Dear colleague,

A composition gradient bends the lattice planes of a Si₁₋ₓGeₓ crystal, so an X-ray wave crossing your sample is swept through the Bragg condition. I derive the fraction that jumps to the other branch of the dispersion surface during this sweep, and from it the height, width and area of the rocking curve.

1. Premises

The crystal is a slab 0 ≤ z ≤ t, with coordinates X and Y along its faces. The Ge fraction x varies linearly with X, and I take the stress-free lattice parameter to be linear in x, with relative slope γ. The free expansion is then an isotropic strain gX, where g = γ dx/dX ≠ 0. In linear elasticity the displacement

u_X = g(X² − Y² − z²)/2,  u_Y = gXY,  u_z = gXz  (1)

has all three normal strains equal to gX and no shear. It leaves no stress, so it describes the unloaded slab. The planes normal to X are curved with radius 1/|g|.

These planes, of spacing d at X = 0, reflect in symmetric Laue geometry. Let λ be the wavelength, k = 2π/λ and h = 2π/d, and define the Bragg angle θ by h = 2k sin θ. The wave vectors k₀ and kₕ have (X, z) components k(−sin θ, cos θ) and k(sin θ, cos θ), and a wave exp(ik₀·r) travels along k₀. The field D is polarised along Y and obeys

∇²D + k²(1 + χ)D = 0,  χ = χ₀ + 2χₕ cos(hX − φ),  φ = h u_X.

I assume that χ₀ and χₕ are uniform, so the composition acts through φ alone. I take χₕ real and positive, so all absorption comes from χ₀, with intensity coefficient μ = k Im χ₀.

Keep two waves, D = D₀ exp(ik₀·r) + Dₕ exp(ikₕ·r), and drop second derivatives of the envelopes and specular reflection at the faces. Collecting the coefficients of each exponential gives the Takagi–Taupin equations

(cos θ ∂/∂z − sin θ ∂/∂X)D₀ = (ik/2)[χ₀D₀ + χₕ exp(iφ)Dₕ],
(cos θ ∂/∂z + sin θ ∂/∂X)Dₕ = (ik/2)[χ₀Dₕ + χₕ exp(−iφ)D₀].  (2)

The Y² term of φ adds a constant phase to Dₕ in each plane of fixed Y, so I put Y = 0.

2. Reduction to one coordinate

The first operator in (2) annihilates any function of p = X + z tan θ, and the second any function of q = X − z tan θ. With a constant Q, write

D₀ = A(z) exp[if₀ + ikχ₀z/(2 cos θ)],  f₀ = hgp²/4 − Qp,
Dₕ = B(z) exp[ifₕ + ikχ₀z/(2 cos θ)],  fₕ = −hgq²/4 − Qq.

At the entrance face this incident wave has the transverse wave number −(h/2)(1 − gX) − Q. To first order in the strain, the first term is the Bragg condition for the local spacing d(1 + gX). Thus Q = k cos θ Δθ, where Δθ is the small excess of the glancing angle over the local Bragg angle, the same at every X.

On substitution into (2), the terms in χ₀ cancel and the phases combine into ψ = φ + fₕ − f₀. Since p² + q² = 2X² + 2z² tan²θ and p − q = 2z tan θ, the coordinate X drops out:

ψ = hΔθ z − hgz²/(2 cos²θ),
dA/dz = iκ exp(iψ)B,  dB/dz = iκ exp(−iψ)A.  (3)

Here κ = π/Λ₀ and Λ₀ = λ cos θ/χₕ. Equations (3) conserve |A|² + |B|². With A(0) = 1 and B(0) = 0, and equal inclinations of the two beams, the reflectivity is

R = |B(t)|² exp(−μt/cos θ).  (4)

Any other incident beam, divided by exp(ihgX²/4), is a Fourier integral over Q. Each component leaves with its own Q, so by Parseval's theorem the reflected fraction of your beam is the average of R over its power spectrum in Q.

3. The two branches

Define the deviation parameter η = (dψ/dz)/(2κ). Then

η = η₀ + βz,  η₀ = Λ₀Δθ/d,  β = −Λ₀g/(d cos²θ).  (5)

For a = A exp(−iψ/2) and b = B exp(iψ/2), equations (3) become

da/dz = iκ(−ηa + b),  db/dz = iκ(a + ηb).

At fixed η the eigenmodes have wave numbers ±κ√(1 + η²). These are the two branches. Their smallest separation is 2π/Λ₀, which identifies Λ₀ as the Pendellösung period.

As η → −∞ the upper branch is the pure forward wave a, and as η → +∞ it is the pure diffracted wave b. A wave that stays on its branch through the whole sweep is therefore completely reflected. Whatever is still in the forward wave at the end has changed branch.

4. Solution of the sweep

Replacing (A, B) by (A*, −B*), where the star denotes complex conjugation, reverses the sign of ψ and preserves the intensities. It therefore suffices to treat β > 0 and to write |β| in the results. Put

ν = π/(2|β|Λ₀),  τ = 2η√ν.

Then dτ/dz = √(2κ|β|) and ψ = τ²/2 + constant. Absorbing the constant phase in B, and using a prime for d/dτ, we have

A′ = i√ν exp(iτ²/2)B,  B′ = i√ν exp(−iτ²/2)A.  (6)

With E = exp(isτ − is²/2) and a constant N > 0, one solution (A, B) = (U, V) is

U = N ∫ (τ − s) s^(iν) E ds,
V = −N√ν exp(−iτ²/2) ∫ s^(iν) E ds.  (7)

The path runs from 0 to infinity along arg s = −π/4, where E decays as a Gaussian, and the s plane is cut along the negative real axis.

Differentiating V brings down the factor −i(τ − s), which gives the second equation of (6). For the first, use

∂/∂s [s^(1+iν) E] = [1 + iν + is(τ − s)] s^(iν) E.

The left side integrates to zero, because s^(1+iν)E vanishes at both ends. Hence

U′ = N ∫ [1 + is(τ − s)] s^(iν) E ds = −iνN ∫ s^(iν) E ds,

which equals i√ν exp(iτ²/2)V, as required.

For τ → −∞ the integrand decays within |s| ~ 1/|τ|. By Watson's lemma the leading term follows on replacing E by exp(isτ) and τ − s by τ. Euler's integral for the gamma function then gives the endpoint terms

U_end = iN Γ(1 + iν)(−iτ)^(−iν),
|V_end| = √ν |U_end|/|τ| = |U_end|/(2|η|).  (8)

Here arg(−iτ) = π/2, so |U| tends to N|Γ(1 + iν)| exp(πν/2) while V tends to zero. This is the solution that enters as a pure forward wave. Normalising it to unit intensity, with |Γ(1 + iν)|² = πν/sinh πν, gives

N² = [1 − exp(−2πν)]/(2πν).

For τ → +∞, Cauchy's theorem lets us deform the path into two pieces. The first leaves the origin along arg s = 3π/4, where the integrand again decays quickly. It yields (8) with arg(−iτ) = −π/2, so |U_end| is now exp(−πν) times its initial value.

The second piece returns along s = τ + r exp(−iπ/4), with r running from −∞ to ∞. On this line E = exp(iτ²/2) exp(−r²/2), and the Gaussian integral gives the saddle term

V_sad = −N√(2πν) exp(−iπ/4) τ^(iν).

Its counterpart in U is of order 1/τ, because the factor τ − s is odd in r. The final intensities are therefore |U|² = P and |V|² = 2πνN² = 1 − P, where

P = exp(−2πν) = exp[−π²/(|β|Λ₀)].  (9)

They add to one, as conservation requires. By section 3, P is the fraction transferred to the other branch, and (9) is the Landau–Zener formula for this problem. It tends to zero for weak bending and to one for strong bending.

5. The rocking curve

Your slab covers a finite interval from τ₁ to τ₂, of length T = t√(2π|β|/Λ₀). The pair (−V*, U*) also solves (6). The combination with A = 1 and B = 0 at τ₁ is U*(τ₁)(U, V) − V(τ₁)(−V*, U*), so at the exit

B = U*(τ₁)V(τ₂) − V(τ₁)U*(τ₂).  (10)

Let |τ₁| and |τ₂| be large at fixed ν. If they have the same sign, the leading terms of (10) vanish or cancel, and |B|² is of second order in 1/|τ₁| and 1/|τ₂|. If they have opposite signs, the point η = 0 lies inside the crystal and |B|² tends to 1 − P. By (4) the curve has a plateau of height

R₀ = {1 − exp[−π²/(|β|Λ₀)]} exp(−μt/cos θ).  (11)

The plateau extends over those η₀ for which η₀ and η₀ + βt have opposite signs. Its width is thus |β|t in η₀, or |g|t/cos²θ in angle.

By (8), the two faces add to B oscillating terms of moduli √P/(2|η₀|) and √P/(2|η₀ + βt|). To first order in these terms, the ripple on the plateau obeys

|R − R₀| ≤ √[P(1 − P)] (1/|η₀| + 1/|η₀ + βt|) exp(−μt/cos θ).  (12)

6. The area and its kinematic limit

The departure from a rectangle is bounded near the edges, and falls as 1/|τ| inside and as 1/τ² outside. Its integral over τ₁ therefore grows no faster than ln T, whereas the rectangle's area grows as T. For T → ∞ at fixed ν, the integrated reflectivity ρ = ∫R dη₀ is asymptotically

ρ = |β|t {1 − exp[−π²/(|β|Λ₀)]} exp(−μt/cos θ).  (13)

For strong bending, |β|Λ₀ ≫ π², expanding the exponential cancels the factor |β|, and ρ tends to

ρ_kin = (π²t/Λ₀) exp(−μt/cos θ).  (14)

To see that this is the kinematic value, put A = 1 in (3), which amounts to single scattering. Then

B(t) = iκ ∫ exp(−2iκη₀z − iκβz²) dz,

taken from 0 to t. Parseval's theorem gives ∫|B|² dη₀ = κ²t × 2π/(2κ) = π²t/Λ₀ for any β, in agreement with (14). The ratio ρ/ρ_kin = [1 − exp(−2πν)]/(2πν) is below one and rises towards one as the bending increases. Multiplying either area by d/Λ₀ converts it to an integral over angle.

7. A numerical illustration

Take a slab of thickness 10 mm with dx/dX = 0.01 per cm, and a wavelength of 0.012 nm. For a model Si₁₋ₓGeₓ crystal I assume γ = 0.04, d = 0.31 nm, χₕ = 5 × 10⁻⁸ and μ = 0.4 cm⁻¹, so the following results are those of the model.

The planes have a radius of curvature of 25 m, the Bragg angle is 0.0194 rad, and Λ₀ = 0.240 mm. Equation (5) gives |β| = 31.0 mm⁻¹, so |β|Λ₀ = 7.43 and ν = 0.211. The sweep has length T = 285, so at the centre of the plateau both faces lie at large |τ|.

By (9), a fraction P = 0.265 changes branch and 0.735 is reflected before absorption is counted. The absorption factor is 0.670, which puts the plateau at R₀ = 0.493. At its centre, (12) limits the ripple to ±0.0038. The width is 310 in η₀, or 4.00 × 10⁻⁴ rad.

The area (13) is ρ = 153, against the kinematic ρ_kin = 276. On an angular scale you would record an integrated reflectivity of 1.97 × 10⁻⁴ rad, which is 0.553 of the kinematic value.

Compared with its two limits as dx/dX is varied, at t = 10 mm and with the other parameters of the model fixed, the area (13) lies below both. For weak bending almost nothing changes branch and ρ follows |β|t exp(−μt/cos θ), whereas for strong bending it levels off at ρ_kin. The limits cross at |β|Λ₀ = π², or dx/dX = 0.0133 per cm, so this slab, at 0.01 per cm, lies in the transition, where neither is accurate.

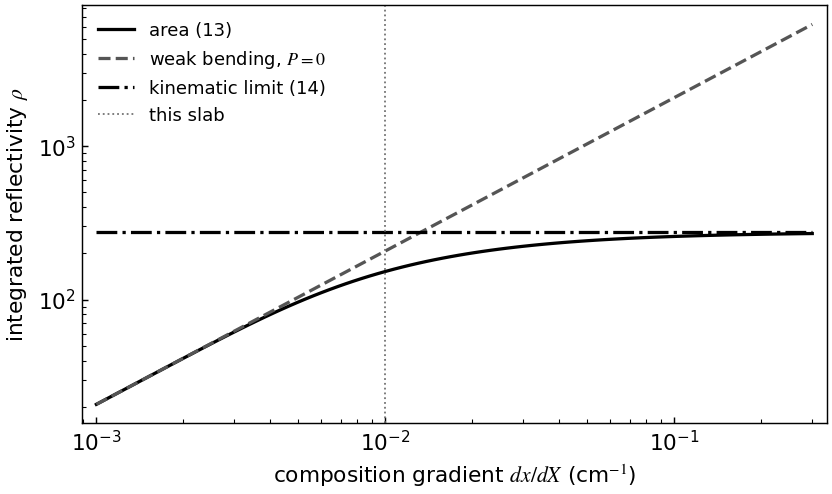

Best regards